\section{Time reversal and scaling of a fluctuating step}

\subsection*{Ward identity}
Model a periodic step of length $L$ by its displacement $x(y,t)$, obeying
\begin{equation}
\dot x=-\Gamma\frac{\delta U}{\delta x}+\eta,\qquad
U=\int_0^L\!dy\left[\frac{\kappa}{2}(\partial_yx)^2+\frac c2x^2+\frac g4x^4\right],
\end{equation}
with $\Gamma,\kappa,c>0$ and $g\ge0$. The Gaussian noise has zero mean and covariance $2D\,\delta(y-y')\delta(t-t')$, where $D=\Gamma k_BT=\Gamma/\beta$. Equilibrium paths on $[-t_0,t_0]$ have weight $e^{-S-\beta U(-t_0)}$, with
\begin{equation}
S=\int dt\,dy\left[\hat x\left(\dot x+\Gamma\frac{\delta U}{\delta x}\right)-D\hat x^2\right]
\end{equation}
and $\hat x$ integrated along the imaginary axis. The midpoint-rule Jacobian, absorbed in the measure, is even under time reversal. Substituting
\begin{equation}
x(t)\to x(-t),\qquad \hat x(t)\to\hat x(-t)+\frac1D\frac{d}{dt}[x(-t)]
\end{equation}
and relabelling $t\to-t$ adds $-\beta\dot x\,\delta U/\delta x$ to the integrand. Thus $S\to S-\beta[U(t_0)-U(-t_0)]$, which cancels the change of the Gibbs factor.

At fixed $y$, define $C(t)=\langle x(t)x(0)\rangle$. The response to a point force there is $R(t)=\Gamma\langle x(t)\hat x(0)\rangle$. Invariance gives $R(t)-R(-t)=-\beta\dot C(t)$, and causality yields, for every $g$,
\begin{equation}\label{eq:fdt}
R(t)=-\beta\theta(t)\dot C(t),\qquad
G(t)\equiv\langle[x(t)-x(0)]^2\rangle=2k_BT\int_0^{|t|}\!R\,dt'.
\end{equation}

\subsection*{Scales}
Measure $y$, $t$ and $x$ in units of
\begin{equation}
\xi=\sqrt{\kappa/c},\qquad \tau=\frac1{\Gamma c},\qquad w=\left(\frac{k_BT}{2\sqrt{\kappa c}}\right)^{1/2}.
\end{equation}
Then $G/w^2$ depends on three numbers: $s=t/\tau$, $\ell=L/\xi$ and $\lambda=gw^2/c\propto T$.

\paragraph{Time.}
For $\lambda=0$ and $t>0$, Fourier modes relax independently, and Poisson summation gives
\begin{equation}\label{eq:modes}
R=\frac{\Gamma e^{-s}}{L}\sum_{n=-\infty}^{\infty}e^{-4\pi^2n^2s/\ell^2}
=\frac{\Gamma e^{-s}}{\xi\sqrt{4\pi s}}\sum_{m=-\infty}^{\infty}e^{-m^2\ell^2/4s}.
\end{equation}
For $\ell\to\infty$, Eq.~\eqref{eq:fdt} gives
\begin{equation}
\frac{G}{2w^2}=\operatorname{erf}\sqrt s\simeq
\begin{cases}2\sqrt{s/\pi}\,(1-s/3),&s\ll1,\\ 1-e^{-s}/\sqrt{\pi s},&s\gg1.\end{cases}
\end{equation}
The leading terms cross at $t_\times=\pi\tau/4$.

\paragraph{Length.}
The $n=0$ and $m=0$ terms of Eq.~\eqref{eq:modes} cross at $t_L=\ell^2\tau/4\pi$, with relative corrections $2e^{-\pi t/t_L}$ for $t\gg t_L$ and $2e^{-\pi t_L/t}$ for $t\ll t_L$. Integrating over all times,
\begin{equation}
\frac{C(0)}{w^2}=\coth\frac\ell2\simeq
\begin{cases}(2/\ell)(1+\ell^2/12),&\ell\ll1,\\ 1+2e^{-\ell},&\ell\gg1,\end{cases}
\end{equation}
with crossover at $L=2\xi$.

\paragraph{Nonlinearity.}
With $u=x/w$, the Gibbs weight is a Euclidean path integral along $y/\xi$ with Hamiltonian
\begin{equation}
H=-\partial_u^2+au^2/4+\lambda u^4/8,\qquad a=1.
\end{equation}
For $\ell\to\infty$ its ground state, of energy $E$, dominates, so $C(0)/w^2=4\,\partial_aE$ by the Hellmann--Feynman theorem. For small $\lambda$, perturbation theory gives $E\simeq\sqrt a/2+3\lambda/8a$. For large $\lambda$, setting $u=(8/\lambda)^{1/6}v$ gives $H=(\lambda/8)^{1/3}(-\partial_v^2+v^4+\mu v^2)$ with $\mu=a\lambda^{-2/3}$. The bracket has lowest eigenvalue $e_0+e_1\mu+e_2\mu^2+\dots$, where numerical diagonalisation gives $e_1=$ 0.362 and $e_2=$ −0.0345. Hence
\begin{equation}
\frac{C(0)}{w^2}\simeq
\begin{cases}1-3\lambda/2,&\lambda\ll1,\\ 2\lambda^{-1/3}(e_1+2e_2\lambda^{-2/3}),&\lambda\gg1.\end{cases}
\end{equation}
At fixed $\kappa,c,g$, the growth $C(0)\propto T$ therefore crosses over to $T^{2/3}$ near $\lambda_\times=(2e_1)^3=$ 0.380.

\subsection*{Numbers}
For a model Si(111) step at 1170 K, assume $\kappa=$ 0.5 eV/nm, $c=$ 2 × 10⁻⁶ eV/nm$^3$, $g=$ 2 × 10⁻⁹ eV/nm$^5$, $\Gamma=$ 2 × 10⁵ nm$^3$/(eV\,s) and $L=$ 4000 nm. The model then has $\xi=$ 500 nm, $w=$ 7.10 nm and $\tau=$ 2.50 s.

In the harmonic limit, saturation at $t_\times=$ 1.96 s precedes $t_L=$ 12.7 s, and finite length raises $C(0)$ by the fraction 6.7 × 10⁻⁴. The coupling $\lambda=$ 0.0504 lies below $\lambda_\times$. For the infinite step, $C(0)/w^2$ is 0.924 to first order and 0.937 by diagonalisation. With the latter, Eq.~\eqref{eq:fdt} gives the static displacement per unit force, $\int_0^\infty R\,dt=\beta C(0)=$ 469 nm$^2$/eV.

The variance $C(0)/w^2$ of the infinite step falls smoothly from near its harmonic value 1 towards the strong-coupling law $2e_1\lambda^{-1/3}$ as $g$ grows, shown in the figure at fixed $T=$ 1170 K, $\kappa=$ 0.5 eV/nm and $c=$ 2 × 10⁻⁶ eV/nm$^3$. The two limits cross at $\lambda_\times$, here $g=$ 1.5 × 10⁻⁸ eV/nm$^5$, where the result of diagonalisation lies well below both. The model step sits on the nearly harmonic side of this crossover.

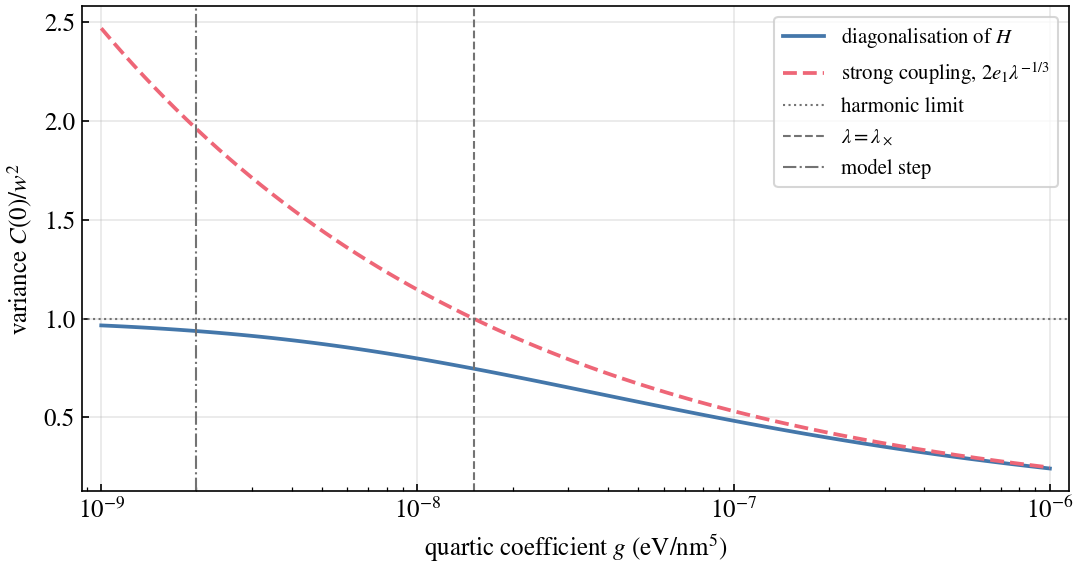

